# Reading the newest layer: limits and scaling of virtual-interface inversion

## 1. The inversion

A flat, laterally uniform solid fills $z<h$ and grows upward into vacuum. It is nonmagnetic and isotropic, with a local dielectric function $\varepsilon(z)$, and buried material does not change. Light of vacuum wavenumber $k=\omega/c$ and time dependence $e^{-i\omega t}$ arrives from above at normal incidence; none arrives from below. The reflection coefficient $r$ is known in modulus and phase at each thickness and is referred to the moving surface, so the vacuum field is proportional to

$$E=e^{-ik(z-h)}+r\,e^{ik(z-h)}.$$

Both $E$ and $dE/dz$ are continuous at the surface. For $r\neq-1$ this gives

$$Y\equiv\frac{1-r}{1+r}=\frac{i}{k}\,\frac{1}{E}\frac{dE}{dz}\bigg|_{z=h}.\tag{1}$$

> **Predict.** Does the ratio $(dE/dz)/E$ at a fixed plane change when more material is laid on top?

It does not. Inside the solid $d^2E/dz^2+k^2\varepsilon E=0$, and the absence of light from below fixes the solution up to a constant factor, which cancels in the ratio. Each plane is therefore a *virtual interface*, at which one complex number $Y$ stands for everything beneath. Differentiate (1), use the wave equation, and write a prime for $d/dh$:

$$Y'=ik\,(Y^2-\varepsilon),\qquad\text{so}\qquad \boxed{\varepsilon(h)=Y^2+\frac{i}{k}\,Y'}\tag{2}$$

Here $\varepsilon(h)$ belongs to the material just added. No model of the buried stack enters.

Write $n=\sqrt{\varepsilon}=\nu+i\kappa$, with $\nu>0$ and $\kappa\ge0$. A uniform half-space has $Y=n$, so $Y^2$ is the dielectric function obtained by treating the sample as uniform. The error of that reading is the derivative term,

$$D\equiv\varepsilon-Y^2=\frac{i}{k}\,Y'.$$

## 2. Scales and dimensionless groups

> **Predict.** Is the natural length of (2) the wavelength or the absorption depth?

One complex length contains both. In uniform material put $Y=n+\delta Y$ and linearise (2). Then $\delta Y'=2ikn\,\delta Y$, so

$$\delta Y\propto e^{-h/\Lambda}=e^{-h/\ell}\,e^{2\pi ih/P},\qquad \Lambda=\frac{i}{2kn},\quad \ell=\frac{1}{2k\kappa},\quad P=\frac{\pi}{k\nu}.\tag{3}$$

We call $|\Lambda|$ the response length, $\ell$ the memory length and $P$ the period. Expanding $\Lambda$ for weak and for strong absorption gives

$$\Lambda\simeq\frac{i}{2k\nu}\left(1-\frac{i\kappa}{\nu}\right)\quad(\kappa\ll\nu),\qquad \Lambda\simeq\ell\left(1+\frac{i\nu}{\kappa}\right)\quad(\kappa\gg\nu).$$

The length turns from mainly imaginary to mainly real at $\kappa=\nu$. A disturbance completes $\ell/P=\nu/(2\pi\kappa)$ periods within one memory length. For $\kappa=0$ it does not decay, and (2) still holds.

Now grow a linear ramp, $\varepsilon=\varepsilon_s+gh$ for $0\le h\le L$, on a uniform substrate. The subscript $s$ marks substrate values, and $Y(0)=n_s$.

> **Predict.** How many dimensionless groups control $Y/n_s$?

Dimensions allow three: $kh$, $g/k$ and $\varepsilon_s$. Define

$$y=\frac{Y}{n_s},\qquad u=\frac{h}{\Lambda_s},\qquad G=\frac{g\Lambda}{\varepsilon}.$$

Since $i/k=2n_s\Lambda_s$, equation (2) becomes

$$2\frac{dy}{du}=1+G_su-y^2=\frac{D}{\varepsilon_s},\qquad y(0)=1.\tag{4}$$

Two complex groups remain, the scaled thickness $u$ and the scaled gradient $G_s$.

**The model layer.** Take graded Si$_{1-x}$Ge$_x$ on Si, probed at 3 eV, with $x$ rising linearly from 0 to 0.3 over $L$ = 300 nm. The photon energy exceeds the compiled fundamental gap of Si, 1.12 eV (Wing 2021), and the substrate is taken as absorbing. We assume $n_s$ = 5 + 0.3i and $\varepsilon=\varepsilon_s+bx$, with an assumed $b$ = 10 + 10i, so that $g=bx'$. All the numerical results below belong to this model.

| Quantity | Value |
|---|---|
| Wavenumber $k$ | 0.0152 nm⁻¹ |
| Response length $\lvert\Lambda_s\rvert$ | 6.57 nm |
| Period $P_s$ | 41.3 nm |
| Memory length $\ell_s$ | 110 nm |
| Gradient $\lvert g\rvert$ | 0.0141 nm⁻¹ |
| Scaled gradient $\lvert G_s\rvert$ | 0.00370 |

## 3. Thin and thick layers

> **Predict.** Does $D$ keep growing as the ramp thickens?

Put $y=1+G_sy_1$ in (4) and keep first order in $G_s$ at fixed $u$. Then $dy_1/du=u/2-y_1$, whose solution with $y_1(0)=0$ is

$$y_1=\tfrac12\left(u-1+e^{-u}\right).$$

Using $\varepsilon_sG_s=g\Lambda_s$ gives

$$D=g\Lambda_s\left(1-e^{-h/\Lambda_s}\right).\tag{5}$$

For $h\ll|\Lambda_s|$,

$$D\simeq gh\left(1-\frac{h}{2\Lambda_s}\right).\tag{6}$$

To leading order $Y^2$ still reads the substrate, and the derivative term carries the whole change $gh$.

For $h\gg\ell_s$, (5) levels off at $g\Lambda_s$, with a relative correction of modulus $e^{-h/\ell_s}$. The model's plateau has modulus 0.0929.

There are thus two crossovers. The linear rise reaches the size of the plateau at $h=|\Lambda_s|$, whereas the oscillation about the plateau decays over $\ell_s$. In the model these lengths differ by a factor of 16.7. Between them $|D|$ overshoots: at $h=P_s/2$ it is $1+e^{-P_s/2\ell_s}$ = 1.83 times the plateau.

The error $|D|$ rises to about the plateau within one response length, but goes on oscillating about it, with period $P_s$ = 41.3 nm, well beyond the memory length. The plot shows the modulus of the first-order result (5) against thickness for the model layer, with $|g|$ = 0.0141 nm⁻¹ and $n_s$ held fixed. It swings between the envelopes $|g\Lambda_s|(1\pm e^{-h/\ell_s})$, which close on the plateau over $\ell_s$ = 110 nm.

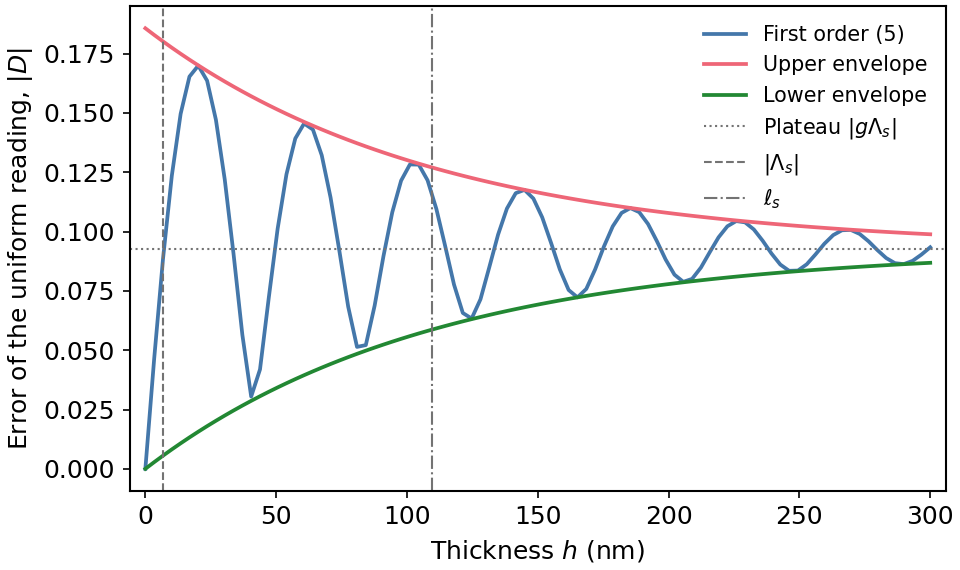

## 4. Slow and fast grading

When $|G|\ll1$, the accumulated change of $\varepsilon$ can be kept by expanding about the local index $n(h)$, with local $\Lambda$ and $G$.

> **Predict.** If $Y$ nearly follows $n(h)$, at what depth does $Y^2$ read the ramp?

Insert $Y=n$ in $D=(i/k)Y'$. Since $n'=g/2n$, the result is $D=g\Lambda$. Hence $Y^2\simeq\varepsilon_s+g(h-\Lambda)$: the reading lags by the *complex* depth $\Lambda$. At the top of the model layer this lag is (0.650 + 6.12i) nm.

Taking the square root improves the estimate to $Y=n-\Lambda n'=n-ig/(4k\varepsilon)$. Differentiating once more gives

$$D=g\Lambda\left[1+G+O(G^2)\right].\tag{7}$$

This slow solution misses the starting condition $D(0)=0$, so a transient must be added. A small departure from it obeys $\delta Y'=2ikY\,\delta Y\simeq(2ikn+n'/n)\,\delta Y$. Therefore $\delta Y\propto n\,e^{\Phi}$, where

$$\Phi=2ik\int_0^h n\,dz=\frac{4ik}{3g}\left(n^3-n_s^3\right).$$

Its contribution to $D$ is $-2n\,\delta Y\propto\varepsilon\,e^{\Phi}$. Fixing the amplitude by $D(0)=0$ gives

$$D\simeq g\Lambda(1+G)-g\Lambda_s(1+G_s)\,\frac{\varepsilon}{\varepsilon_s}\,e^{\Phi}.\tag{8}$$

At the top of the model layer the transient is 0.0229 of $|g\Lambda|$, while $|G|$ is 0.00305. The memory of the start of the ramp is still the larger of the two corrections.

To check these limits, solve the ramp in closed form. With $a^3=k^2g$ and $\xi=-a(h+\varepsilon_s/g)$, the wave equation becomes Airy's equation $d^2E/d\xi^2=\xi E$. Thus

$$E=\mathrm{Ai}(\xi)+C\,\mathrm{Ai}\!\left(e^{-2\pi i/3}\xi\right),\qquad Y=-\frac{ia}{kE}\frac{dE}{d\xi},$$

with $C$ fixed by $Y(0)=n_s$. The table lists $|D|$ for the model.

| $h$ (nm) | Leading thin limit $\lvert g\rvert h$ | First order (5) | Slow grading (8) | Airy solution |
|---|---|---|---|---|
| 2 | 0.0283 | 0.0279 | 0.0280 | 0.0279 |
| 20 | 0.283 | 0.170 | 0.170 | 0.170 |
| 100 | 1.41 | 0.127 | 0.123 | 0.123 |
| 300 | 4.24 | 0.0934 | 0.0889 | 0.0889 |

Equation (8) reproduces the complex $D$ within 1 percent at each listed height.

> **Predict.** Compress the same total change $\delta\varepsilon=gL$ into a shrinking thickness. Must $|G_s|$ reach 1 before the ramp acts as an abrupt step?

It need not. At the top, $u=\delta\varepsilon/(\varepsilon_sG_s)$, so large $G_s$ at fixed $\delta\varepsilon$ means small $u$. Setting $y=1$ on the right of the differential equation (4) gives $y\simeq1+G_su^2/4$. Substituting this back recovers (6), now without requiring small $G_s$:

$$D(L)=\delta\varepsilon\left[1-\frac{\delta\varepsilon}{2\varepsilon_sG_s}+O(G_s^{-2})\right].\tag{9}$$

For $|\delta\varepsilon|\lesssim|\varepsilon_s|$, as in the model, the crossover to a step lies at $L=|\Lambda_s|$, that is, at $|G_s|=|\delta\varepsilon/\varepsilon_s|$, which is 0.169 in the model. The condition $|G_s|=1$ requires $|g|=2k|n_s|^3$, reached when $L$ has shrunk to 1.11 nm. As the model ramp is compressed, it becomes optically thin before $|G_s|$ reaches 1.

## 5. Small and large sampling steps

Let $Y_\pm$ be two readings on the ramp at $h\pm\Delta/2$, and replace (2) by the estimate

$$\hat\varepsilon=Y_+Y_-+\frac{i}{k}\,\frac{Y_+-Y_-}{\Delta}.\tag{10}$$

> **Predict.** Does the plateau or the transient cause the finite-step error?

With $d=\Delta/\Lambda_s$, equation (10) reads $\hat\varepsilon/\varepsilon_s=y_+y_-+2(y_+-y_-)/d$. Insert $y=1+G_sy_1$. The linear part of $y_1$ reproduces the ramp, so to first order in $G_s$ the bias $B=\hat\varepsilon-\varepsilon(h)$ comes from the transient:

$$B=g\Lambda_s\,e^{-u}\left[\cosh\frac d2-\frac2d\sinh\frac d2\right].\tag{11}$$

For small and large steps this first-order bias becomes

$$B\simeq g\Lambda_s\,e^{-u}\,\frac{d^2}{12}\left(1+\frac{d^2}{40}\right)\quad(|d|\lesssim1),$$

$$B\simeq\frac{g\Lambda_s}{2}\,e^{-(u-d/2)}\left(1-\frac2d\right)\quad(\Delta\gg\ell_s).$$

The bias first grows as $\Delta^2$. At second order the product $Y_+Y_-\simeq\sqrt{\varepsilon^2-(g\Delta/2)^2}$ adds $-(g\Delta)^2/(8\varepsilon)$, so these forms require this term to be small compared with (11). They also require $|G_su^2|/4\ll1$, because the exponent of the transient in (8) expands as $\Phi\simeq-u-G_su^2/4$, of which (11) keeps only $-u$.

Now give each reading of $r$ an independent, zero-mean complex error of small rms modulus $\sigma$. Since $dY/dr=-(1+Y)^2/2$, the error in $Y\simeq n_s$ has rms modulus $\sigma_Y=|1+n_s|^2\sigma/2$. In (10) the two errors are multiplied by $n_s\pm i/(k\Delta)$. Adding their mean squares gives the noise

$$N=\sqrt2\,\sigma_Y\sqrt{|n_s|^2+\frac{1}{k^2\Delta^2}}.\tag{12}$$

The two terms are equal at $\Delta=2|\Lambda_s|$, or 13.1 nm. Well below this step,

$$N\simeq\frac{\sqrt2\,\sigma_Y}{k\Delta}\left(1+\frac{\Delta^2}{8|\Lambda_s|^2}\right).$$

Well above it, $N\simeq\sqrt2\,|n_s|\sigma_Y\,(1+2|\Lambda_s|^2/\Delta^2)$, which approaches a floor.

> **Predict.** If $\sigma$ falls by a factor of 8, how much shorter does the best step become?

For $h\ll\ell_s$ the leading small-step bias is $|B|=|g|\Delta^2/(12|\Lambda_s|)$. Minimising $|B|^2+N^2$ gives

$$\Delta_{\rm opt}=\left(\frac{12\,\sigma_Y|\Lambda_s|}{k|g|}\right)^{1/3}.\tag{13}$$

The best step halves. While $\Delta_{\rm opt}\ll2|\Lambda_s|$, the smallest total error scales as $\sigma^{2/3}|g|^{1/3}$.

For an assumed $\sigma$ = 1 × 10⁻⁵, the model gives $\Delta_{\rm opt}$ = 4.04 nm, where the correction $|d|^2/40$ to the bias is 0.00948. The bias is 0.00294, the noise is 0.00434, and the total rms error is 0.00524. This error in $\varepsilon$ compares with 0.0929 for the uncorrected reading $Y^2$ on the plateau. For steps shorter than 0.181 nm, the noise (12) exceeds the plateau $|g\Lambda_s|$ that the derivative term is meant to remove.

## 6. A misplaced reference plane

> **Predict.** Suppose $r$ is referred to a plane a small height $s(h)$ above the surface. Does $|s|\ll|\Lambda|$ make the resulting error smaller than the plateau?

That condition is not sufficient. The gap acts as a layer with $\varepsilon=1$, so (2) gives $\delta Y=iks\,(Y^2-1)$ to first order in $s$. For uniform material, $Y=n$, the inferred dielectric function shifts by

$$\hat\varepsilon-\varepsilon=2n\,\delta Y+\frac ik\,\delta Y'=-(\varepsilon-1)\left(\frac{s}{\Lambda}+s'\right).\tag{14}$$

If the plane is advanced with a fractional growth-rate error $\eta$, then $s=\eta h$ and the shift is $-\eta(\varepsilon-1)(1+h/\Lambda)$. This first-order shift is nearly constant for $h\ll|\Lambda|$ and grows linearly for $h\gg|\Lambda|$.

For a constant offset, evaluated with substrate values, the shift stays below the plateau $|g\Lambda_s|$ when

$$|s|<\frac{|g|\,|\Lambda_s|^2}{|\varepsilon_s-1|}=|G_s|\,|\Lambda_s|\left|\frac{\varepsilon_s}{\varepsilon_s-1}\right|.$$

For $|\varepsilon_s|\gg1$, the tolerance is thus the response length reduced by a factor of about $|G_s|$. For the model layer it is 0.0253 nm.